# Is there a small model in which the Negele–Vautherin density matrix expansion has no remainder?

## Question

The Negele–Vautherin expansion writes the one-particle density matrix of one spin as

$$\gamma\left(\mathbf R+\tfrac{\mathbf s}{2},\mathbf R-\tfrac{\mathbf s}{2}\right)\approx\frac{3j_1(ks)}{ks}\,\rho+\frac{35\,j_3(ks)}{2k^3s}\,G,\qquad G=\tfrac14\nabla^2\rho-\tau+\tfrac35k^2\rho ,$$

and turns this into the exchange energy density $-\frac{9\pi}{2}\rho^2/k^2-\frac{35\pi}{6}\rho G/k^4$.

I cannot see what is being expanded. The left side depends on the direction of $\mathbf s$, the right side does not, and $k$ seems to be free. What is the smallest system for which the formula is an identity, so that I can check the factors $35/2$ and $35\pi/6$ by hand? And how does it compare with the full result for an electron gas behind an infinite barrier, taken as a model of a metal line that ends at an insulator?

## Answer

The right side consists of the first two terms of a series for the *average* of $\gamma$ over the directions of $\mathbf s$. That series comes from expanding in odd Legendre polynomials of the momentum, measured in units of $k$. The smallest model that shows both terms is a uniform gas whose momentum distribution contains two of these polynomials. Its density matrix is your formula with no remainder, and its exchange energy is your expression plus a known term in $G^2$.

### 1. The general statement

Formulas are in Hartree atomic units, and all densities refer to one spin. The density matrix is real and symmetric. The density is $\rho=\gamma(\mathbf R,\mathbf R)$, and $\tau=\nabla_1\cdot\nabla_2\,\gamma$ at $\mathbf r_1=\mathbf r_2=\mathbf R$, which is the occupation-weighted sum of $|\nabla\psi|^2$ with no factor $1/2$. From here on $\gamma$ is taken at $\mathbf r_{1,2}=\mathbf R\pm\mathbf s/2$, and a bar denotes the average over the directions of $\mathbf s$. The $j_l$ are spherical Bessel functions and the $P_l$ are Legendre polynomials.

The exchange energy density is defined by assigning each pair of points to its midpoint:

$$e_x(\mathbf R)=-\frac12\int d^3s\,\frac{\gamma^2}{s}=-2\pi\int_0^\infty s\,\overline{\gamma^2}\,ds. \tag{1}$$

Introduce the local momentum distribution (the Wigner function) $w$ and its moments:

$$\gamma=\int\frac{d^3q}{(2\pi)^3}\,w(\mathbf R,\mathbf q)\,e^{i\mathbf q\cdot\mathbf s},\qquad M_{2j}=\int\frac{d^3q}{(2\pi)^3}\,q^{2j}w=(-\nabla_s^2)^j\gamma\Big|_{s=0}.$$

Assume that $w$ vanishes beyond some finite momentum; it may contain delta functions. Since $\nabla_s=(\nabla_1-\nabla_2)/2$ and $\nabla_R=\nabla_1+\nabla_2$, we have $\nabla_s^2=\frac14\nabla_R^2-\nabla_1\cdot\nabla_2$, and therefore

$$M_0=\rho,\qquad M_2=\tau-\tfrac14\nabla^2\rho,\qquad G=\tfrac35k^2\rho-M_2. \tag{2}$$

Choose any $k>0$ and put $x=ks$, $y=q/k$. The directional average of $e^{i\mathbf q\cdot\mathbf s}$ is $\sin(xy)/(xy)$. The imaginary part of Rayleigh's plane-wave expansion reads

$$\sin(xy)=\sum_{n=0}^\infty(-1)^n(4n+3)\,j_{2n+1}(x)\,P_{2n+1}(y).$$

At fixed $x$ it converges uniformly on every bounded interval of $y$, so it can be integrated against $w$ term by term:

$$\bar\gamma=\sum_{n=0}^\infty(4n+3)\,c_n\,\frac{j_{2n+1}(x)}{x},\qquad c_n=(-1)^n\int\frac{d^3q}{(2\pi)^3}\,w\,\frac{P_{2n+1}(y)}{y}. \tag{3}$$

With $P_1/y=1$, $P_3/y=(5y^2-3)/2$ and $P_5/y=(63y^4-70y^2+15)/8$, the first three coefficients are

$$c_0=\rho,\qquad c_1=\frac{5G}{2k^2},\qquad c_2=\frac18\left(\frac{63M_4}{k^4}-\frac{70M_2}{k^2}+15\rho\right).$$

Keeping $n=0$ and $n=1$ gives

$$\bar\gamma\approx\frac{3j_1(ks)}{ks}\,\rho+\frac{35\,j_3(ks)}{2k^3s}\,G. \tag{4}$$

The factor $35/2$ is thus $7\times5/2$. The whole sum (3) is independent of $k$, and the dependence on $k$ enters when the sum is cut off.

For the energy, replace $\overline{\gamma^2}$ in (1) by the square of (4) and use the Weber–Schafheitlin integrals

$$\int_0^\infty\frac{j_1^2}{x}\,dx=\frac14,\qquad\int_0^\infty\frac{j_1j_3}{x}\,dx=\frac1{36},\qquad\int_0^\infty\frac{j_3^2}{x}\,dx=\frac1{24}.$$

They are multiplied by $-2\pi$ and by $9$, $105$ and $(35/2)^2$ respectively, which gives

$$e_x\approx-\frac{9\pi}{2}\frac{\rho^2}{k^2}-\frac{35\pi}{6}\frac{\rho G}{k^4}-\frac{1225\pi}{48}\frac{G^2}{k^6}. \tag{5}$$

To first order in $G$ this is the Negele–Vautherin energy density,

$$\boxed{e_{\rm NV}=-\frac{9\pi}{2}\frac{\rho^2}{k^2}-\frac{35\pi}{6}\frac{\rho G}{k^4}} \tag{6}$$

For $k=(6\pi^2\rho)^{1/3}$ and $G=0$ it becomes the exchange energy density of the local density approximation (LDA) for one spin,

$$e_{\rm LDA}=-\frac{3k\rho}{4\pi}=-\frac32\left(\frac{3}{4\pi}\right)^{1/3}\rho^{4/3}.$$

Three things were dropped between (1) and (6):

- **(A)** the anisotropy, which is the last term in $\overline{\gamma^2}=\bar\gamma^2+\overline{(\gamma-\bar\gamma)^2}$;
- **(B)** the terms with $n\ge2$ in (3);
- **(C)** the $G^2$ term in (5).

### 2. The smallest model: two modes in momentum space

Take a uniform gas in which the plane wave $\mathbf q$ is occupied with probability $w(q)$, independently of the others. By Wick's theorem its exchange energy density is (1). Let $w$ be isotropic, which removes (A), and let it vanish for $q>k$.

The odd Legendre polynomials are complete on $0<y<1$ and obey

$$\int_0^1P_{2m+1}P_{2n+1}\,dy=\frac{\delta_{mn}}{4n+3}.$$

For this gas $c_n=(-1)^n(k^3/2\pi^2)\int_0^1 y\,w\,P_{2n+1}\,dy$, so each $c_n$ measures one Legendre component of $y\,w$. It follows that (B) vanishes precisely when $y\,w$ is a combination of $P_1$ and $P_3$. With $P_1$ alone we would have $c_1=0$ and hence $G=0$, and the second term of (4) could not be checked. Two modes are therefore the minimum:

$$y\,w=a\,[P_1(y)-g\,P_3(y)],\qquad\text{that is,}\qquad w=a\left[1-\frac g2\,(5y^2-3)\right],\quad y<1. \tag{7}$$

Here $a$ is the mean occupation inside the sphere of radius $k$, and $g>0$ moves weight from its surface to its centre.

**Density and kinetic term.** The integrals of $w$ and $q^2w$ are elementary, and $\nabla^2\rho=0$:

$$\rho=\frac{ak^3}{6\pi^2},\qquad\tau=\rho k^2\left(\frac35-\frac{6g}{35}\right),\qquad G=\frac{6}{35}\,g\,k^2\rho. \tag{8}$$

**Density matrix.** Integration by parts gives $\int_0^1P_1\sin(xy)\,dy=j_1(x)$ and $\int_0^1P_3\sin(xy)\,dy=-j_3(x)$. The Fourier transform of (7) is then

$$\gamma(s)=\frac{k^3}{2\pi^2x}\int_0^1y\,w\,\sin(xy)\,dy=\frac{3\rho}{x}\,\big[j_1(x)+g\,j_3(x)\big]. \tag{9}$$

Insert $g=35G/(6k^2\rho)$ from (8). The second term becomes $35\,j_3(ks)\,G/(2k^3s)$, so (9) is (4) as an identity, at every separation and for every $g$.

**Exchange energy.** To obtain a check that does not use the Bessel integrals, evaluate (1) in momentum space, where the Coulomb interaction is $4\pi/|\mathbf q-\mathbf q'|^2$. The angular integrals are

$$\int\frac{d\Omega\,d\Omega'}{|\mathbf q-\mathbf q'|^2}=\frac{8\pi^2}{qq'}\ln\frac{q+q'}{|q-q'|},$$

and they leave

$$e_x=-\frac{a^2k^4}{4\pi^3}\left(L_{11}-2gL_{13}+g^2L_{33}\right),\qquad L_{mn}=\int_0^1\!\!\int_0^1P_m(y)P_n(y')\ln\frac{y+y'}{|y-y'|}\,dy\,dy'. \tag{10}$$

The problem has been reduced to a symmetric $2\times2$ matrix. Let $K_{mn}$ be the same double integral with $y^my'^n$ in place of the polynomials. Split the square along its diagonal, and in each triangle write the smaller variable as $t$ times the larger. Then

$$K_{mn}=\frac{A_m+A_n}{m+n+2},\qquad A_m=\int_0^1t^m\ln\frac{1+t}{1-t}\,dt=\sum_{j=0}^\infty\frac{2}{(2j+1)(2j+m+2)}.$$

The sums telescope to $A_1=1$ and $A_3=2/3$, so $K_{11}=1/2$, $K_{13}=5/18$ and $K_{33}=1/6$. With $P_3=(5y^3-3y)/2$,

$$L_{11}=\frac12,\qquad L_{13}=\frac{5K_{13}-3K_{11}}{2}=-\frac1{18},\qquad L_{33}=\frac{25K_{33}-30K_{13}+9K_{11}}{4}=\frac1{12}.$$

Eliminating $a$ by (8) gives the exchange energy density of the model in closed form:

$$\boxed{e_x=-\frac{9\pi}{2}\frac{\rho^2}{k^2}\left(1+\frac{2g}{9}+\frac{g^2}{6}\right)} \tag{11}$$

The linear term is $-\pi g\rho^2/k^2$, which by (8) equals $-\frac{35\pi}{6}\rho G/k^4$. The quadratic term is $-\frac{3\pi}{4}g^2\rho^2/k^2=-\frac{1225\pi}{48}G^2/k^6$. Thus (11) reproduces (5) term by term, and in this model the whole error of (6) is the omission (C).

### 3. Numbers for the two-mode gas

The Pauli principle requires $0\le w\le1$. The occupation runs from $a(1+3g/2)$ at the centre to $a(1-g)$ at the edge. Take $0\le g\le1$ and fill the centre completely, so that $a=1/(1+3g/2)$. This family goes from the Fermi sphere at $g=0$ to the parabola $w=1-y^2$ at $g=1$.

Hold the density fixed at $\rho_b=k_F^3/6\pi^2$. By (8) the radius of the occupied region is then

$$k=k_F\left(1+\tfrac32g\right)^{1/3}.$$

For the model metal assume a Wigner–Seitz radius $r_s$ of 4 bohr, with both spins equally occupied. Then $k_F=(9\pi/4)^{1/3}/r_s$ is 9.07 nm⁻¹ and $\rho_b$ is 12.6 nm⁻³ per spin. The LDA exchange energy per electron, $-3k_F/4\pi$, is −3.12 eV. All numbers below belong to this model.

| $g$ | $k/k_F$ | $e_x/\rho$ from (11), eV | $e_{\rm NV}/\rho$ from (6), eV | share omitted by (6), % |
|---|---|---|---|---|
| 0 | 1.000 | -3.117 | -3.117 | 0 |
| 1/4 | 1.112 | -2.687 | -2.661 | 1.0 |
| 1/2 | 1.205 | -2.474 | -2.385 | 3.6 |
| 3/4 | 1.286 | -2.377 | -2.200 | 7.4 |
| 1 | 1.357 | -2.350 | -2.068 | 12.0 |

The LDA assigns the value of the first row to all five states, because they have the same density. The omitted share is $(g^2/6)/(1+2g/9+g^2/6)$, which rises with $g$ to $3/25$ at $g=1$.

### 4. What the choice of $k$ does

The exchange hole of the uniform gas is $-\gamma(s)^2/\rho$. By Parseval's theorem and the orthogonality of $P_1$ and $P_3$, the number of electrons it removes is

$$\frac1\rho\int\gamma^2\,d^3s=\frac{\int w^2\,d^3q}{\int w\,d^3q}=\frac{6\pi^2\rho}{k^3}\left(1+\frac{3g^2}{7}\right).$$

There is no term linear in $g$. Requiring the two-term form to give a hole of one electron through first order in $G$ therefore fixes $k=(6\pi^2\rho)^{1/3}$, the value that also gives the LDA limit.

For $g>0$ this value, $k_F$, differs from the radius at which the series of our model terminates. Expand the *same* state with $k_F$ as the scale. Equation (2) now gives

$$G'=\rho k_F^2\left[\frac35-\left(1+\frac{3g}{2}\right)^{2/3}\left(\frac35-\frac{6g}{35}\right)\right]=-\frac37\,g\,\rho k_F^2+O(g^2).$$

Using this in (6), and expanding (11) at fixed density for comparison, we find

$$\frac{e_{\rm NV}'}{e_{\rm LDA}}=1-\frac59\,g+O(g^2),\qquad\frac{e_x}{e_{\rm LDA}}=1-\frac79\,g+O(g^2).$$

The slopes differ. Since (A) is zero and (C) is of second order, the difference comes from (B). Indeed, the model has $M_4=\rho k^4(3/7-4g/21)$, so that on the scale $k_F$ the third coefficient is $c_2'=\frac32g\rho+O(g^2)$, of the same order as $G'$. Small $G$ alone thus does not make (6) correct to first order: the contribution of the higher $c_n$ must vanish to that order too.

### 5. The infinite barrier

Let independent electrons fill the half-space $z>0$ with a constant potential inside and an infinite barrier at $z=0$. Their orbitals are proportional to $\sin(q_zz)\,e^{i\mathbf q_\parallel\cdot\mathbf r_\parallel}$ and are occupied up to the same $k_F$. Define $f(x)=3j_1(x)/x$ and $u=2k_Fz$, where $z$ is the distance of the midpoint from the wall. The identity $2\sin(q_zz_1)\sin(q_zz_2)=\cos(q_zs_z)-\cos(2q_zz)$ gives a bulk term minus an image term:

$$\gamma=\rho_b\left[f(k_Fs)-f\!\left(\sqrt{u^2+k_F^2s_\parallel^2}\right)\right]\quad\text{for }|s_z|<2z. \tag{12}$$

For $|s_z|>2z$ one of the two points lies behind the wall, and $\gamma=0$. The expression (12), continued to all $\mathbf s$, contains no momentum above $k_F$. The series (3) therefore represents $\bar\gamma$ for $s<2z$, and it misses the cutoff at larger separations.

The moments follow from the recurrence $u^{-1}\frac{d}{du}(j_l/u^l)=-j_{l+1}/u^{l+1}$, which gives

$$f\!\left(\sqrt{u^2+h}\right)=f(u)-\frac{3j_2(u)}{2u^2}\,h+\frac{3j_3(u)}{8u^3}\,h^2-\dots$$

Put $h=k_F^2s_\parallel^2$ and use $\nabla_s^2s_\parallel^2=4$ and $\nabla_s^4s_\parallel^4=64$. With the bulk moments $\frac35\rho_bk_F^2$ and $\frac37\rho_bk_F^4$, the result is

$$\nu\equiv\frac{\rho}{\rho_b}=1-f(u),\qquad M_2=\rho_bk_F^2\left[\frac35-\frac{6j_2(u)}{u^2}\right],\qquad M_4=\rho_bk_F^4\left[\frac37-\frac{24j_3(u)}{u^3}\right]. \tag{13}$$

Choose the local scale $k=(6\pi^2\rho)^{1/3}=k_F\nu^{1/3}$. In the notation of (9), the series is

$$\bar\gamma=\frac{3\rho}{x}\big[j_1+g\,j_3+g_2\,j_5+\dots\big],\qquad g=\frac{35G}{6k^2\rho},\qquad g_2=\frac{11c_2}{3\rho}.$$

Now $g$ depends on position, and it is not confined to the range used in section 3. In units of the bulk value $e_b=-3k_F\rho_b/4\pi$, which is −39.2 eV/nm³ per spin, (6) becomes

$$\frac{e_{\rm NV}}{e_b}=\nu^{4/3}\left(1+\frac{2g}{9}\right),\qquad g=\frac{35}{6\nu^{5/3}}\left[\frac35\left(\nu^{5/3}-1\right)+\frac{6j_2(u)}{u^2}\right], \tag{14}$$

while $e_{\rm LDA}/e_b=\nu^{4/3}$.

For the full energy density insert (12) into (1). At fixed $s_z$ one has $s_\parallel\,ds_\parallel=s\,ds$, so with $t=k_F|s_z|$ and $\xi=k_Fs$,

$$\frac{e_x}{e_b}=\frac49\int_0^udt\int_t^\infty d\xi\,\left[f(\xi)-f\!\left(\sqrt{\xi^2+u^2-t^2}\right)\right]^2. \tag{15}$$

The last column of the table is (15), summed numerically as a series in powers of $u$, and the other columns come from the closed forms.

| $u$ | $z$, Å | $\nu$ | $g$ | $g_2$ | $e_{\rm LDA}/e_b$ | $e_{\rm NV}/e_b$ | $e_x/e_b$ |
|---|---|---|---|---|---|---|---|
| 1 | 0.55 | 0.0965 | −62.0 | 1080 | 0.0443 | −0.565 | 0.00429 |
| 2 | 1.10 | 0.347 | −6.80 | 34.4 | 0.244 | −0.124 | 0.0950 |
| 3 | 1.65 | 0.654 | −1.24 | 3.59 | 0.568 | 0.411 | 0.427 |
| 4 | 2.21 | 0.913 | 0.130 | 0.573 | 0.886 | 0.911 | 0.914 |
| 6 | 3.31 | 1.08 | 0.408 | −0.240 | 1.11 | 1.21 | 1.25 |

The coefficient $g_2$ is nonzero in every row, and (12) depends on the direction of $\mathbf s$, so both omissions that vanish in the two-mode gas are present here. At $u=6$ the $G$ term nevertheless improves on the LDA: the relative error falls from 11.2 % to 3.2 %. At $u=1$ and $u=2$ we have $g<-9/2$, so $e_{\rm NV}$ is positive, although (1) cannot be.

How close to the wall can the two-term formula be trusted? The plot shows $e_x$ from (15), $e_{\rm NV}$ with the local $k$ from (14), and $e_{\rm LDA}$ against $u$, all divided by the negative bulk value $e_b$, so that the curves do not depend on $r_s$. From about $u=3$ to $u=6$, $e_{\rm NV}$ stays near the full result, but closer to the wall it changes sign and moves away, while the LDA keeps the right sign and overestimates the magnitude.

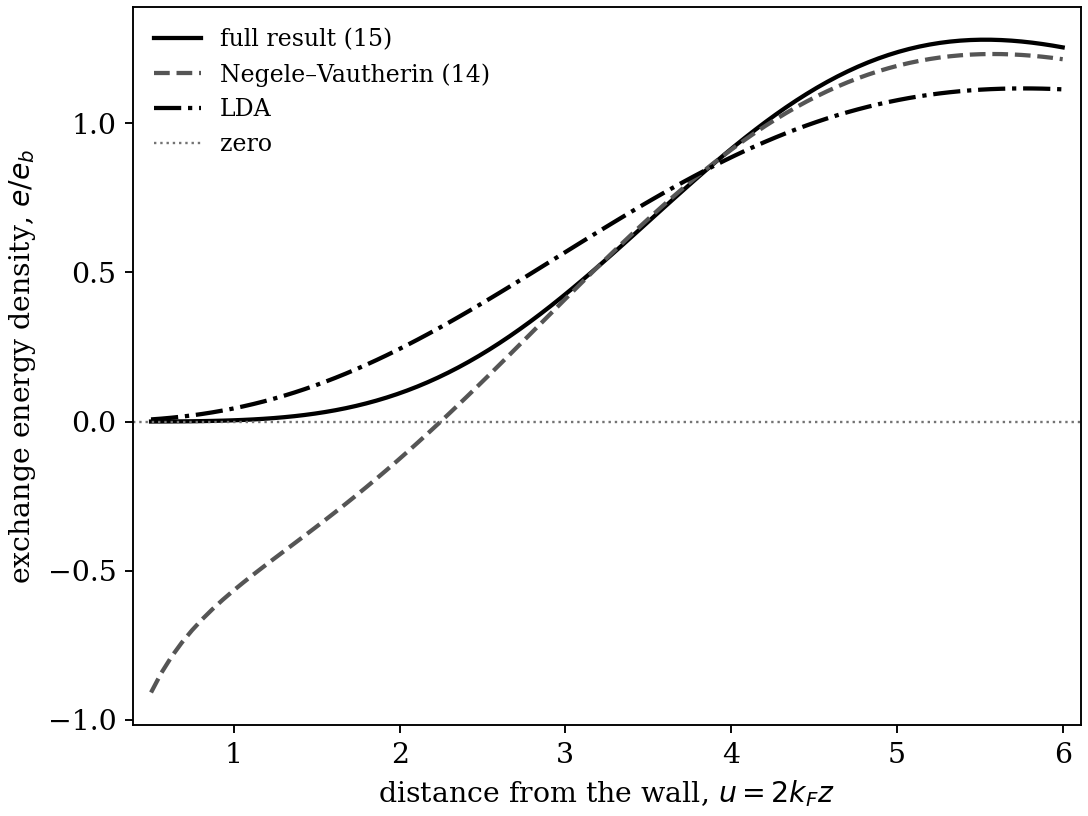

The behaviour at the wall follows in closed form. As $u\to0$, (13) gives $\nu\to u^2/10$ and $G\to-\rho_bk_F^2/5$, so $g\to-7/(6\nu^{5/3})$. In (15) the bracket tends to $3(u^2-t^2)\,j_2(\xi)/2\xi^2$. With $\int_0^u(u^2-t^2)^2dt=8u^5/15$ and the Weber–Schafheitlin integral $\int_0^\infty j_2^2\,\xi^{-4}d\xi=\pi/315$, the two limits are

$$\frac{e_{\rm NV}}{e_b}\to-\frac{7}{27}\left(\frac{10}{u^2}\right)^{1/3},\qquad\frac{e_x}{e_b}\to\frac{8\pi}{4725}\,u^5 .$$

The full energy density vanishes at the wall, while (6) with the local $k$ has an integrable divergence of the wrong sign. That sign is caused by omission (C), since the polynomial $1+2g/9+g^2/6$ has no real zero. Restoring the $G^2$ term repairs the sign but adds $\nu^{4/3}g^2/6\propto u^{-4}$ to $e_{\rm NV}/e_b$, and the integral of this over $z$ diverges. With the local $k$, the three-term energy (5), which is an identity for the two-mode gas on its own scale, therefore gives no finite exchange energy per unit area at an infinite barrier.